# Second-order energy of a metal against k-mesh density: a wrong attempt and its repair

The attempt in Section 2 is **wrong**. It predicts that the direct second-order energy per electron of a metal falls linearly with the number $n$ of k-points along each axis. The mended derivation gives a fall as $\ln n$ with free-electron denominators, and as $\ln\ln n$ with the Hartree–Fock denominators of second-order Møller–Plesset theory (MP2).

## 1. Model and conventions

We represent aluminium by a model: a spin-unpolarised electron gas at zero temperature in a uniform neutralising background, with an assumed density parameter $r_s$ = 2.0 and an assumed $z$ = 3 electrons per primitive cell. Every number on this page belongs to that model.

We use Hartree atomic units, with energies in Ha. The Fermi wave number is $k_F=(9\pi/4)^{1/3}/r_s$, and a volume $\Omega$ holds $N=\Omega k_F^3/3\pi^2$ electrons. The wave vectors $\mathbf k$, $\mathbf p$, $\mathbf q$ are measured in units of $k_F$.

With occupied spatial orbitals $i,j$, empty orbitals $a,b$ and orbital energies $e$, the second-order energy of a closed shell is

$$E_2=-\sum_{ijab}\frac{\langle ij|ab\rangle\,\big(2\langle ab|ij\rangle-\langle ab|ji\rangle\big)}{e_a+e_b-e_i-e_j}. \tag{1}$$

The first term in the bracket is the direct term and the second is the exchange term. The orbitals are plane waves, so momentum conservation lets us label $i,j,a,b$ by $\mathbf k$, $-\mathbf p$, $\mathbf k+\mathbf q$, $-\mathbf p-\mathbf q$. Then $\langle ij|ab\rangle=4\pi/(\Omega k_F^2q^2)$. We first take free-electron energies, for which the denominator is $k_F^2\,\mathbf q\cdot(\mathbf q+\mathbf k+\mathbf p)$. The MP2 part of Section 5 replaces them by Hartree–Fock energies.

Each of the three sums becomes an integral with the factor $\Omega k_F^3/(2\pi)^3$. After division by $N$, all powers of $\Omega$ and $k_F$ cancel, and the direct energy per electron is

$$\varepsilon_d=-\frac{3}{16\pi^5}\int\frac{d^3q}{q^4}\,I(q)=-\frac{3}{4\pi^4}\int\frac{dq}{q^2}\,I(q), \tag{2}$$

with the pair integral

$$I(q)=\int_{\substack{k<1\\|\mathbf k+\mathbf q|>1}}d^3k\int_{\substack{p<1\\|\mathbf p+\mathbf q|>1}}d^3p\;\frac{1}{\mathbf q\cdot(\mathbf q+\mathbf k+\mathbf p)}. \tag{3}$$

**How the mesh enters.** An $n\times n\times n$ mesh describes $N=zn^3$ electrons. The Fermi sphere contains $N/2$ mesh points, so each point owns a volume $(4\pi/3)(2/N)$. The transfer $\mathbf q=0$ is absent because the background cancels it. Our model of the mesh keeps all integrals continuous and removes from the $\mathbf q$ integral a sphere with the volume of that one point. Its radius is

$$q_0=\left(\frac{2}{N}\right)^{1/3}=\frac{(2/z)^{1/3}}{n}. \tag{4}$$

For $q>2$ the denominator in (3) is at least $q(q-2)$, so (2) converges at large $q$. For $q_0<1$ the part $q>1$ is a finite constant that does not depend on $n$. We therefore study the energy in the window $q_0<q<1$ and its step when the mesh is doubled:

$$W(n)=-\frac{3}{4\pi^4}\int_{q_0}^{1}\frac{dq}{q^2}\,I(q),\qquad \Delta(n)=W(2n)-W(n). \tag{5}$$

## 2. The attempt (wrong)

> **Line A.** The two Coulomb factors and the volume element combine to $d^3q/q^4=4\pi\,dq/q^2$, which is singular at $q=0$.
>
> **Line B.** The pair integral contains no Coulomb factor and runs over a bounded region. Treat it as a nonzero constant at long wavelength, and freeze it at its value at the edge of the window, $I(q)\approx I(1)$ = 6.49.
>
> **Line C.** The remaining integral gives
>
> $$W_{\rm wrong}(n)=-B\left(\frac{1}{q_0}-1\right),\qquad B=\frac{3\,I(1)}{4\pi^4},$$
>
> with $B$ = 0.0500 Ha.
>
> **Line D (wrong answer).** Since $1/q_0\propto n$, the energy per electron falls linearly with $n$. The step is $\Delta_{\rm wrong}(n)=-B/q_0$, so each doubling of the mesh lowers the energy twice as much as the previous one.

## 3. The symptom

Line D can be tested without knowing $B$. Whatever constant is frozen in line B, successive steps must stand in the ratio 2. The table sets that prediction beside the steps obtained from (5) with the full $I(q)$, whose closed form is (10) below.

| Doubling of $n$ | $\Delta_{\rm wrong}$ (Ha) | $\Delta$ with the full $I(q)$ (Ha) |
|---|---|---|
| 4 → 8 | −0.229 | −0.04287 |
| 8 → 16 | −0.457 | −0.04304 |
| 16 → 32 | −0.915 | −0.04309 |
| 32 → 64 | −1.83 | −0.04310 |

The successive ratios in the last column are 1.0040, 1.0010 and 1.0002. They approach 1, not 2. Equal steps for equal factors in $n$ mean that $W$ is linear in $\ln n$. The attempt has the wrong functional form, and no other choice of the frozen constant can repair it.

## 4. The faulty line

Line A is correct, and lines C and D follow from line B. **The fault is in line B.** The pair integral takes the values 3.83, 1.99 and 1.01 at $q=1/2$, $1/4$ and $1/8$, so it comes close to halving each time $q$ is halved. Line B misses two dependences on $q$.

1. **Phase space gives $q^2$.** The state $\mathbf k$ must be occupied and $\mathbf k+\mathbf q$ empty. This confines $\mathbf k$ to a crescent under the Fermi surface whose thickness is of order $q$. The same holds for $\mathbf p$. The region of integration is bounded, as line B says, but it shrinks to nothing as $q\to0$.
2. **The denominator gives $1/q$.** Within the crescents, $\mathbf q\cdot(\mathbf q+\mathbf k+\mathbf p)$ is of order $q$.

Both must be restored, because each choice leads to a different answer:

| Dependence kept | $I(q)\propto$ | Integral in (5) | $W$ as $q_0\to0$ |
|---|---|---|---|
| neither (line B) | $q^0$ | $\int dq/q^2$ | diverges as $1/q_0$ |
| phase space alone | $q^2$ | $\int dq$ | finite |
| denominator alone | $1/q$ | $\int dq/q^3$ | diverges as $1/q_0^2$ |
| both | $q$ | $\int dq/q$ | diverges as $\ln q_0$ |

## 5. The mended derivation

### Phase space

Take $q<2$ and let $k_\parallel$ be the component of $\mathbf k$ along $\mathbf q$. Define $u=k_\parallel+q/2$. In units of $k_F^2$ the energy of one particle–hole pair is

$$\tfrac12|\mathbf k+\mathbf q|^2-\tfrac12k^2=qu,$$

and it is positive in the crescent, so $u>0$ there.

Slice the crescent at fixed $u$. The condition $k<1$ selects a disc of area $\pi[1-(u-q/2)^2]$. For $u<1-q/2$ the condition $|\mathbf k+\mathbf q|>1$ removes from it a concentric disc of area $\pi[1-(u+q/2)^2]$. For larger $u$ it removes nothing. The area of the slice is therefore

$$S(u)=\begin{cases}2\pi qu, & 0<u<1-q/2,\\[2pt] \pi\left[1-(u-q/2)^2\right], & 1-q/2<u<1+q/2.\end{cases} \tag{6}$$

The crescent has the volume $\int S\,du=\pi q\,(1-q^2/12)$. The two crescents together supply $\pi^2q^2$ at small $q$, which is the first missing factor.

### The denominator and the logarithm

Let $u'$ be the corresponding variable for $\mathbf p$. The denominator is $q(u+u')$, and (3) becomes

$$I(q)=\frac1q\int du\int du'\;\frac{S(u)\,S(u')}{u+u'}. \tag{7}$$

The prefactor $1/q$ is the second missing factor.

On the second interval of (6), $S(u)=2\pi qu+\pi[1-(u+q/2)^2]$ and the bracket is negative, so $0\le S\le2\pi qu$. Dropping that interval gives a lower bound on (7), and extending $2\pi qu$ across it gives an upper bound. Both bounds are integrals of $uu'/(u+u')$ over a square. For a square of side $L$ this integral is $L^3J$, where the substitution $y=xs$ in the half $y<x$ gives

$$J=\int_0^1\!\!\int_0^1\frac{xy}{x+y}\,dx\,dy=2\int_0^1x^2dx\int_0^1\frac{s\,ds}{1+s}=\frac23(1-\ln2).$$

Hence

$$4\pi^2J\,q\left(1-\frac q2\right)^3\le I(q)\le4\pi^2J\,q\left(1+\frac q2\right)^3. \tag{8}$$

It follows that $I(q)=4\pi^2Jq+O(q^2)$. The remainder contributes a convergent integral to (5), and the leading term gives

$$\boxed{W(n)=-A\int_{q_0}^1\frac{dq}{q}+O(1)=-A\ln n+O(1),\qquad A=\frac{2(1-\ln2)}{\pi^2}.} \tag{9}$$

The coefficient is $A$ = 0.0622 Ha. It is independent of $r_s$, because $k_F$ cancelled in (2). The step tends to $-A\ln2$ = −0.04310 Ha, which is the value approached in Section 3.

For the tables we need $I(q)$ across the whole window. The integrand of (7) is a polynomial divided by $u+u'$ on each piece, and the two integrations give, for $q<2$,

$$\begin{aligned}\frac{I(q)}{\pi^2}={}&\left(\frac{29}{15}-\frac83\ln2\right)q-\frac{q^3}{20}\\&+\left(\frac{16}{15q}+1-\frac{q^2}{6}+\frac{q^4}{80}\right)\ln\left(1+\frac q2\right)\\&+\left(\frac{16}{15q}-1+\frac{q^2}{6}-\frac{q^4}{80}\right)\ln\left(1-\frac q2\right).\end{aligned} \tag{10}$$

The same counting settles the two-dimensional gas. The two crescents again give $q^2$ and the denominator $1/q$, but each Coulomb factor is proportional to $1/q$ and the measure is $q\,dq$. The product is $q\,dq\cdot q^{-2}\cdot q=dq$, so in two dimensions the direct term has no divergence at small $q$.

### The exchange term cannot cancel it

The exchange term of (1) has the opposite sign and half the weight, and one factor $1/q^2$ is replaced by $1/|\mathbf q+\mathbf k+\mathbf p|^2$. Per electron it is

$$\varepsilon_x=\frac{3}{8\pi^4}\int X(q)\,dq,$$

where $X(q)$ is the integral (3) with the extra factor $1/|\mathbf q+\mathbf k+\mathbf p|^2$.

The component of $\mathbf q+\mathbf k+\mathbf p$ along $\mathbf q$ is $u+u'$, so the extra factor is at most $1/(u+u')^2$. We again use $S\le2\pi qu$, now with

$$\int_0^1\!\!\int_0^1\frac{xy}{(x+y)^3}\,dx\,dy=\frac14 .$$

Over a square of side $L$ this integral is $L/4$, so $X(q)\le\pi^2q\,(1+q/2)$. The exchange energy in the removed sphere therefore obeys

$$0\le\varepsilon_x(q<q_0)\le\frac{3q_0^2}{16\pi^2}\left(1+\frac{q_0}{3}\right). \tag{11}$$

The exchange term converges as the mesh is refined, and the logarithm (9) survives in the sum of the two terms.

### Hartree–Fock denominators: MP2

MP2 uses the same plane waves with Hartree–Fock orbital energies. We take these from the infinite gas:

$$\frac{e(k)}{k_F^2}=\frac{k^2}{2}-\lambda\left[1+\frac{1-k^2}{2k}\ln\left|\frac{1+k}{1-k}\right|\right],\qquad\lambda=\frac{1}{\pi k_F}. \tag{12}$$

The parameter $\lambda$ is proportional to $r_s$ and equals 0.332 in our model. Near the Fermi surface, at $k=1+\delta$, (12) gives $[e(k)-e(1)]/k_F^2\simeq\delta\,[1+\lambda\ln(2/|\delta|)]$.

The rest of this subsection works to leading order in $q$. Let $x$ be the cosine of the angle between $\mathbf k$ and $\mathbf q$. The hole lies a depth $qxt$ below the Fermi surface and the particle a height $qx(1-t)$ above it, with $0<x,t<1$ and $d^3k=2\pi qx\,dx\,dt$. The pair energy, in units of $k_F^2$, is

$$qx\left[1+\lambda\ln\frac2q+\lambda\,\eta(x,t)\right],\qquad\eta=-\ln x-t\ln t-(1-t)\ln(1-t)\ge0 .$$

With $y,t'$ for the second pair, the free denominator $q(x+y)$ is multiplied by $1+\lambda\ln(2/q)+\lambda g$, where

$$g=\frac{x\,\eta(x,t)+y\,\eta(y,t')}{x+y}\ge0 .$$

The ratio of the new pair integral $I_{\rm HF}$ to $I$ is the average of the reciprocal of this multiplier with the weight $xy/[J(x+y)]$. The terms of $\eta$ that contain $t$ average to $1/2$, so the mean of $g$ is

$$\bar g=\frac12-\frac2J\int_0^1\!\!\int_0^1\frac{x^2y\ln x}{(x+y)^2}\,dx\,dy,$$

which equals 0.990. The reciprocal is a convex function, so Jensen's inequality gives a lower bound, and $g\ge0$ gives an upper bound:

$$\frac{1}{1+\lambda\bar g+\lambda\ln(2/q)}\le\frac{I_{\rm HF}(q)}{I(q)}\le\frac{1}{1+\lambda\ln(2/q)}. \tag{13}$$

Multiply by $-A\,dq/q$ and integrate from $q_0/2$ to $q_0$. The direct MP2 step lies between the values of

$$\Delta_\gamma(n)=-\frac A\lambda\ln\left[1+\frac{\lambda\ln2}{1+\lambda\gamma+\lambda\ln(2/q_0)}\right] \tag{14}$$

at $\gamma=0$ and $\gamma=\bar g$. The multiplier grows as $q$ falls, so the steps shrink. Their sum still diverges: integrated from $q_0$ to a fixed upper limit, both bounds in (13) give $-(A/\lambda)\ln\ln n+O(1)$. The larger denominators reduce the exchange contribution at small $q$, so that term still converges.

### What cuts the logarithm off

We return to free-electron denominators. A ring term of order $m$ has $m$ Coulomb factors, $m$ crescents and $m-1$ denominators. The counting of Section 4 gives

$$q^2dq\cdot q^{-2m}\cdot q^{m}\cdot q^{-(m-1)}=q^{3-2m}\,dq,$$

so each further order diverges more strongly than the last.

The random-phase approximation sums these rings. With the small-$q$ form of the Lindhard function at the imaginary frequency $ik_F^2qw$, its contribution from the window is

$$W_{\rm ring}=\frac{3k_F^2}{4\pi}\int_0^\infty dw\int_{q_0}^1q^3dq\left[\ln\left(1+\frac{a}{q^2}\right)-\frac{a}{q^2}\right], \tag{15}$$

where $a=4\lambda R(w)$ and $R(w)=1-w\arctan(1/w)$. Expanding the logarithm reproduces the powers $q^{3-2m}$. Since $\int_0^\infty R^2dw=\pi(1-\ln2)/3$, the term $m=2$ is $-A\int dq/q$, which confirms (9) by a second route.

Without the expansion, the $q$ integral in (15) is finite at $q_0=0$:

$$\tfrac14\left[(1-a^2)\ln(1+a)+a^2\ln a-a\right]=\tfrac14a^2\ln a+O(a^2).$$

For $r_s\to0$ this gives $W_{\rm ring}=(A/2)\ln r_s+O(1)$, with $A/2$ = 0.0311 Ha. The same term results from (9) when $q_0$ is replaced by a cutoff proportional to $r_s^{1/2}$, the scale at which $a/q^2$ is of order one.

## 6. Size of the error in the aluminium model

The table compares line C with (5) and (10). Both columns use free-electron denominators and the mesh model (4), and both are energies per electron.

| $n$ | $q_0$ | $W_{\rm wrong}$ (Ha) | $W$ (Ha) | $W_{\rm wrong}/W$ |
|---|---|---|---|---|
| 4 | 0.218 | −0.179 | −0.0887 | 2.02 |
| 8 | 0.109 | −0.407 | −0.132 | 3.10 |
| 16 | 0.0546 | −0.865 | −0.175 | 4.95 |
| 32 | 0.0273 | −1.78 | −0.218 | 8.18 |
| 64 | 0.0136 | −3.61 | −0.261 | 13.8 |

The attempt puts the energy too low by 2.45 eV per electron at $n$ = 4 and by 91.1 eV per electron at $n$ = 64. By (9), the ratio in the last column grows as $n/\ln n$, so refining the mesh makes the error worse.

The wrong step and the mended steps are compared in the figure, which shows on logarithmic axes the drop $-\Delta(n)$ of the direct energy per electron when the mesh is doubled, for $r_s$ = 2.0 and $z$ = 3. The drop of line D grows in proportion to $n$, while the drop with free-electron denominators and the full $I(q)$ stays close to $A\ln2$ = 1.17 eV. The MP2 drop, to leading order in $q$, lies between the two bounds from (14), which are lower still and shrink slowly as the mesh is refined.

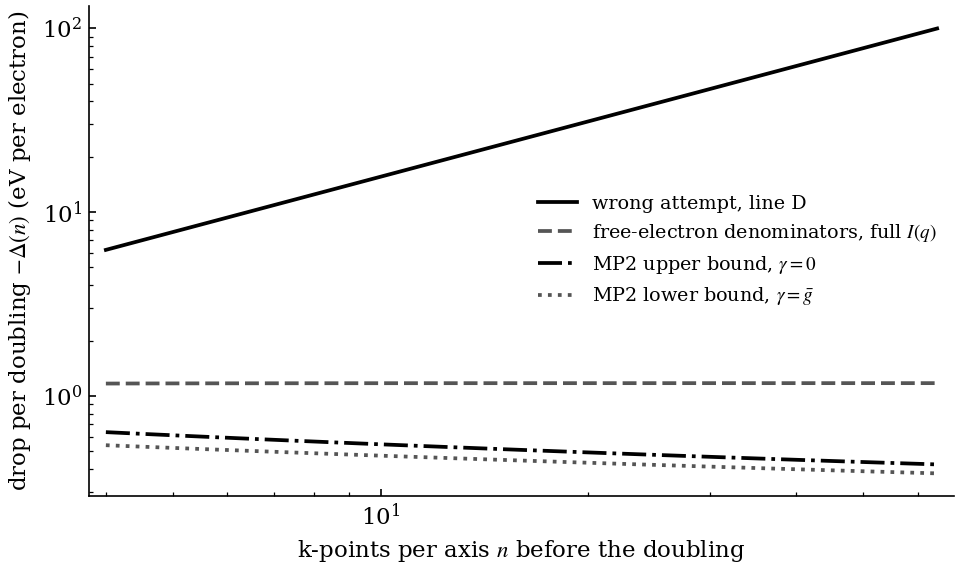

For the doubling from $n$ = 32 to $n$ = 64, the direct energy per electron drops by the following amounts:

- in the wrong attempt, 49.8 eV;
- with free-electron denominators, 1.17 eV;
- in MP2, to leading order in $q$, between 0.409 and 0.462 eV, from (14).

By (11), all refinement beyond $n$ = 32 changes the exchange term by at most 0.389 meV per electron.

Fitting the frozen constant to MP2 steps does not rescue line B. A fit to the step that starts at $n$ = 4 predicts a step 8 times as large starting at $n$ = 32. The MP2 steps, bounded by (14), shrink over that range, so the fit overshoots by more than this factor. The mended energy falls far more slowly than line D claims, but it too has no limit as $n\to\infty$: in this model there is no converged MP2 energy to which a sequence of meshes could be extrapolated.